**Image force and Fowler–Nordheim injection from a metal**

**Premises and conventions**

A metal fills the half-space x < 0 and an insulator of permittivity ε fills x > 0. Electrons leave the metal and tunnel into the conduction band of the insulator. The elementary charge q is positive, and F > 0 is the magnitude of the field in the insulator, directed so that it pulls electrons away from the metal. The barrier height φ is an energy, measured from the Fermi level of the metal to the conduction-band edge at the interface with the image force left out. The premises are these.

1. The metal is a perfect conductor with a plane surface, the image force follows classical electrostatics, and images in any second electrode are left out.
2. The insulator contains no charge, so that F is uniform, and its conduction band has effective mass m.
3. The transmission probability is D = exp(−G), where G is twice the integral of the decay constant between the classical turning points. It depends on the energy of motion normal to the interface alone.
4. The metal has an isotropic parabolic band with mass μ and is at T = 0. The states that receive the electrons are empty.
5. The film is thick enough to contain the outer turning point, so that the barrier without image force is triangular.

An electron at distance x from the metal is attracted by an image charge at distance 2x, with force q²/[4πε(2x)²]. The work needed to bring the electron from x to infinity against this force is

∫ₓ^∞ q²/(16πε x′²) dx′ = q²/(16πε x).

The image energy is therefore −q²/(16πε x). For an electron at the Fermi level, the barrier above its energy is

U(x) = φ − qFx − q²/(16πε x).

**The tunnelling exponent in reduced form**

Measure distance in units of the width of the triangular barrier, x = sφ/(qF), and define

f = q³F/(4πεφ²).

Then q²/(16πε x) = φf/(4s), and the barrier becomes

U = φ[1 − s − f/(4s)].

The turning points solve s² − s + f/4 = 0:

s± = [1 ± √(1 − f)]/2.

They are real and distinct for 0 < f < 1, which is the range considered from here on. At f = 1 they merge, and the top of the barrier has come down to the Fermi level.

The exponent is

G = (2/ħ) ∫ √(2mU) dx = [2√(2m) φ^(3/2)/(ħqF)] ∫ √(1 − s − f/(4s)) ds,

with the last integral taken from s₋ to s₊. Write this as

G = (b/F) v(f), b = 4√(2m) φ^(3/2)/(3ħq),

v(f) = (3/2) ∫ √(1 − s − f/(4s)) ds.

Without image force f is replaced by zero in v, the integral is ∫₀¹ √(1 − s) ds = 2/3, and v(0) = 1. The exponent of the triangular barrier is thus b/F, and v is the factor by which the image force reduces it.

**A short formula for v**

The substitution s = [1 + √(1 − f) cos θ]/2 carries the interval between the turning points onto 0 ≤ θ ≤ π. Since s − s² − f/4 = (1 − f) sin²θ/4, it gives

v(f) = (3/8)(1 − f) ∫₀^π sin²θ/√s dθ.

It follows that v(1) = 0.

The derivative is also needed. The integral of the square root between its two simple zeros is half the integral along a closed loop around them, with the loop kept clear of s = 0. A fixed loop allows differentiation under the integral sign. Because ∂[1 − s − f/(4s)]/∂f = −1/(4s), contracting the loop again gives

v′(f) = −(3/16) ∫ ds/[s √(1 − s − f/(4s))] = −(3/16) ∫₀^π dθ/√s.

Two limits follow.

At f → 1, s → 1/2 for every θ, so

v′(1) = −3√2 π/16.

At f → 0, the integral diverges at θ = π. With θ = π − ψ and small ψ, s ≈ (f + ψ²)/4, so the integrand is 2/√(f + ψ²) and its integral grows as −ln f. Hence v′ behaves as (3/16) ln f, and v contains a term proportional to f ln f.

These facts suggest the interpolation 1 − f + k f ln f. It has the values 1 at f = 0 and 0 at f = 1 for every k. Its derivative at f = 1 is −1 + k, and matching this to v′(1) requires

k = 1 − 3√2 π/16 = 0.1670.

Rounding k to 1/6 gives the formula

w(f) = 1 − f + (f/6) ln f.

This is an interpolation across 0 < f < 1 and not the expansion of v at small f, whose logarithmic term has the coefficient 3/16. Numerical integration of v gives the following comparison.

f = 1/100: v = 0.9817, w = 0.9823
f = 1/10: v = 0.8594, w = 0.8616
f = 1/2: v = 0.4409, w = 0.4422
f = 9/10: v = 0.0841, w = 0.0842

At each of these points v and w differ by less than 3/1000. In what follows w replaces v.

**The gain of the exponential**

Let M be the ratio of the transmission probability at the Fermi level with image force to that without it. Both exponents are taken at the same F, φ and m:

M = exp(−bw/F)/exp(−b/F) = exp[(b/F)(1 − w)].

Inserting w gives

ln M = (bf/F)[1 − (1/6) ln f].

The field enters f as a factor, so it cancels from the combination bf/F:

η = bf/F = [4√(2m) φ^(3/2)/(3ħq)] · [q³/(4πεφ²)] = q²√(2m)/(3πεħ√φ).

This number depends on the insulator and the barrier, not on the field. The gain is

**M = exp(η) f^(−η/6).**

For 0 < f < 1 both factors exceed 1, so the image force raises the transmission.

The cancellation has a direct reading. The image force lowers the relative exponent by an amount roughly proportional to F, while the exponent itself is proportional to 1/F. Their product leaves the constant η, and the field survives in the logarithm. Since f is proportional to F,

d ln M/d ln F = −η/6.

The exponential of the triangular barrier obeys

d ln[exp(−b/F)]/d ln F = b/F = η/f.

The magnitude of the first sensitivity is f/6 times the second. For f < 1 the gain therefore responds to a relative change of field less than one sixth as strongly as the exponential it multiplies, and the ratio falls in proportion to f. This is the sense in which the gain is nearly independent of the field. The gain decreases slowly as the field rises.

**From transmission to current**

The current density is a sum over the occupied states of the metal that move towards the interface. Let W be the depth of the normal energy below the Fermi level. With two spin states and vₓ dkₓ = dEₓ/ħ,

J = q [2/(2π)³] (1/ħ) ∫ dW D(W) A(W).

Here A(W) is the area in the plane of transverse wave vectors that is occupied at T = 0. The transverse energy may reach W, so A = π · 2μW/ħ². This gives

J = C ∫ W exp[−G(φ + W)] dW, C = qμ/(2π²ħ³),

because an electron at depth W meets a barrier higher by W. Linearise the exponent about the Fermi level,

G(φ + W) ≈ G(φ) + W/δ, 1/δ = ∂G/∂φ at fixed F,

and take δ to be much smaller than the depth of the occupied band, so that the upper limit may be set to infinity. Since ∫₀^∞ W exp(−W/δ) dW = δ²,

J = Cδ² exp[−G(φ)].

The derivative acts on φ^(3/2) and on f, for which ∂f/∂φ = −2f/φ. Therefore

1/δ = [3b/(2Fφ)] t(f), t = w − (4/3) f w′.

With w′ = −1 + (1 + ln f)/6,

t = 1 − f + (f/6) ln f + (4/3)f − (2/9)f(1 + ln f)
= 1 + f/9 − (f/18) ln f.

The current density is then

J = C [2φF/(3b)]² t⁻² exp(−bw/F).

Without image force, t and w are both replaced by 1. The ratio of the two current densities is

**J/J₀ = M/t² = exp(η) f^(−η/6)/t².**

Both corrections in t are positive for 0 < f < 1, so the prefactor takes back a part of the gain. The constants C and μ cancel from the ratio.

**The slope of the Fowler–Nordheim plot**

Plot L = ln(J/F²) against u = 1/F, with J and F² expressed in fixed units. Since b is proportional to φ^(3/2) and independent of F,

L = constant − b u w − 2 ln t.

At fixed φ and ε, f is proportional to 1/u, so df/du = −f/u. Differentiation gives

dL/du = −b(w − f w′) + 2f t′/(ut).

The two pieces are

w − f w′ = 1 − f/6, t′ = (1 − ln f)/18.

Using 1/u = F = bf/η in the second term,

dL/du = −b(1 − σ), σ = f/6 + f²(1 − ln f)/(9ηt).

The slope without image force is −b. The relative change σ begins with f/6, the same ratio that compared the two sensitivities above. The image force thus shifts the plot upwards by ln(M/t²) and reduces the magnitude of its slope by the fraction σ.

The consequence for a barrier height derived from the slope is immediate. If m is known and the image force is left out of the analysis, the local slope is equated to −b evaluated at an apparent height φₐ. Because b is proportional to φ^(3/2),

φₐ = φ(1 − σ)^(2/3).

If, instead, the magnitude of the current is used with φ and m held fixed, leaving out the image force underestimates the current by the whole factor M/t².

**Illustration: platinum on Si₃N₄**

Consider electron injection from a platinum electrode with a (111) surface into a model nitride film of thickness 12 nm. The work function of this surface is 5.91 eV (compiled value, Richard Tran 2019). The nitride is described by an assumed electron affinity of 2.0 eV, an assumed tunnelling mass of 0.4 free-electron masses and an assumed relative permittivity of 4 for the image force. With no interface dipole, a further premise of the model, the barrier height is the difference between the work function and the affinity:

φ = 3.91 eV.

The field-independent quantities are

b = 33.4 V/nm, η = 0.787, exp(η) = 2.20.

Take three fields in the nitride. The formulas above give

F = 0.6 V/nm: f = 0.0141, M = 3.84, M/t² = 3.80
F = 0.8 V/nm: f = 0.0188, M = 3.70, M/t² = 3.65
F = 1.0 V/nm: f = 0.0235, M = 3.59, M/t² = 3.54

At the lowest field the outer turning point lies 6.49 nm from the platinum, inside the film. At the higher fields it lies closer to the metal, so the barrier without image force is triangular in all three cases, as premise 5 requires.

From the lowest to the highest field the gain M falls by 6.48 %, less than a tenth. Over the same interval the exponential of the triangular barrier rises by a factor of 4.69 × 10⁹.

Two numerical evaluations check the approximations. With v integrated numerically in place of w, the gain of the exponential is 4.02, 3.85 and 3.73 at the three fields, in the order listed. At the middle field, the energy integral for J, evaluated with w but without linearising the exponent, gives J/J₀ = 3.65, against 3.65 from the closed formula.

The replacement of v by w in the gain of the exponential is illustrated by plotting M against the field in the nitride, with the barrier height of 3.91 eV, the tunnelling mass of 0.4 free-electron masses and the relative permittivity of 4 held fixed. The formula with w runs slightly below the numerical result. Both curves fall slowly as the field rises and stay well above 1, the value without image force.

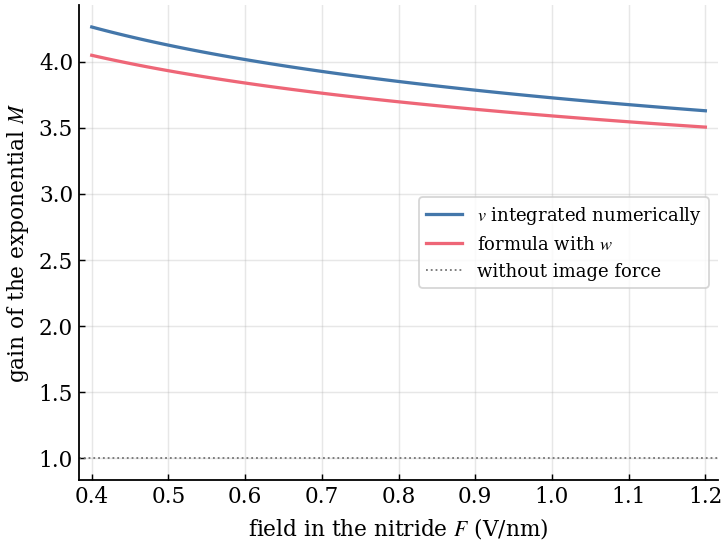

The slope of the Fowler–Nordheim plot at the middle field is reduced in magnitude by σ = 0.339 %. An analysis of that slope without image force, with the same mass, would give a barrier height too low by 8.83 meV. The current at that field is nevertheless 3.65 times the current through the triangular barrier. These values belong to the model defined by the assumed affinity, mass and permittivity.